## Does a thick silicon wafer count as a rigid substrate in piezoresponse?

I drive a c-axis AlN film on (001) silicon through an electrode covering the whole chip. A scanning probe reads the top surface relative to the back face. Is my coefficient $d_{33}-2d_{31}s_{13}/(s_{11}+s_{12})$, and how do thickness and stiffness change it?

---

**That formula is the rigid-substrate limit. A large wafer thickness alone does not produce it in your reading.**

**Premises.** The response is linear and static, the faces are stress-free, and the electrodes have no stiffness. The plate is held flat with zero net lateral force, and edges are ignored. The field $E$ is positive along the polar axis, and $s_{ij}$ are constant-field compliances. Film and substrate thicknesses are $t_f,t_s$.

**Derivation.** With equal lateral stresses $T$, the film strains are

$$S_1=(s_{11}+s_{12})T+d_{31}E,\qquad S_3=2s_{13}T+d_{33}E.$$

In silicon, zero normal stress gives $S_3^{s}=-2\kappa S_1$ with $\kappa=C_{12}/C_{11}$, and $T_s=M_sS_1$ with $M_s=C_{11}+C_{12}-2C_{12}^2/C_{11}$. Define $M_f=1/(s_{11}+s_{12})$. Equal $S_1$ and $t_fT+t_sT_s=0$ yield

$$T=-\frac{M_fd_{31}E}{1+m\tau},\qquad m=\frac{M_f}{M_s},\quad \tau=\frac{t_f}{t_s}.$$

**Dimensional analysis.** Two more ratios, $q=-d_{31}/d_{33}$ and $p=-s_{13}M_f$, complete the set. Dividing the total thickness change $t_fS_3+t_sS_3^s$ by $Et_f$ gives

$$\boxed{\frac{d_{\rm meas}}{d_{33}}=1-\frac{2q(p-\kappa m)}{1+m\tau}}$$

For $m\to0$ this is your formula. The $\kappa m$ term is the substrate's own thickness change, and it survives $\tau\to0$.

**Regimes of $d_{\rm meas}/d_{33}$**, other ratios fixed:

| | small | large | halfway |
|---|---|---|---|
| $\tau$ | $1-2q(p-\kappa m)(1-m\tau)$ | $1-2q(p-\kappa m)/(m\tau)$ | $\tau=1/m$ |
| $m$ | $1-2qp+2qm(\kappa+p\tau)$ | $1+\frac{2q}{\tau}\left[\kappa-\frac{p+\kappa/\tau}{m}\right]$ | $m=1/\tau$ |

The result is linear in $q$, $p$ and $\kappa$, so those expansions end at first order:

- **$q$:** the unit term leads at small $q$, the coupling term at large $q$. They are equal in size at $q=(1+m\tau)/(2\lvert p-\kappa m\rvert)$.
- **$p$ and $\kappa$:** film thinning leads for $p\gg\kappa m$, substrate thickening for $p\ll\kappa m$. They cancel at $p=\kappa m$.

**Numbers.** For silicon, the compiled values of Oses (2018), $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, give $M_s$ = 180 GPa. The film is a model nitride with assumed $d_{33}$ = 5.0 pm/V, $d_{31}$ = −2.5 pm/V, and $s_{11},s_{12},s_{13}$ = 0.003, −0.001, −0.0006 GPa⁻¹. Take $t_f$ = 1000 nm and $t_s$ = 0.05 cm.

| ratio | model value | crossover |
|---|---|---|
| $\tau$ | 0.00200 | 0.360 |
| $m$ | 2.77 | 500 |
| $q$ | 0.500 | 0.652 |
| $p$ | 0.300 | 1.07 |
| $\kappa$ | 0.386 | 0.108 |

| model coefficient | pm/V |
|---|---|
| rigid substrate | 3.50 |
| film thickness change alone, on silicon | 3.51 |
| top surface relative to back face | 8.83 |

The wafer clamps the model film laterally, since $m\tau\ll1$, yet the model's top-to-back coefficient exceeds even the free-film $d_{33}$, because $\kappa m>p$. Subtracting the wafer's thickness change leaves $1-2qp/(1+m\tau)$, which reduces to the rigid formula for $m\tau\ll1$. Without subtraction, $m\ll p/\kappa$ together with $m\tau\ll1$ suffices.

Substrate thickness $t_s$ is varied in the plot, with the film thickness fixed at $t_f$ = 1000 nm and the silicon and model film constants as above. As $t_s$ grows, the coefficient from the film's thickness change alone falls to the rigid-substrate value. The top-to-back coefficient instead rises away from that value and levels off well above the free-film $d_{33}$.

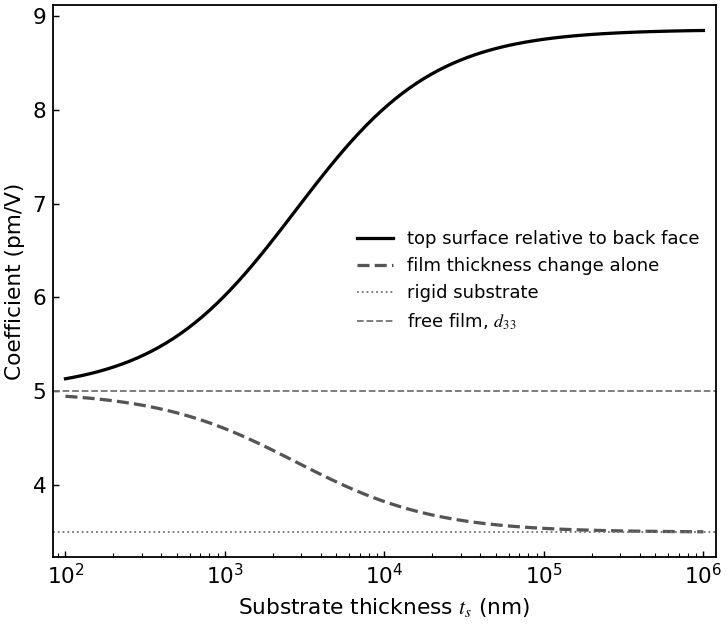

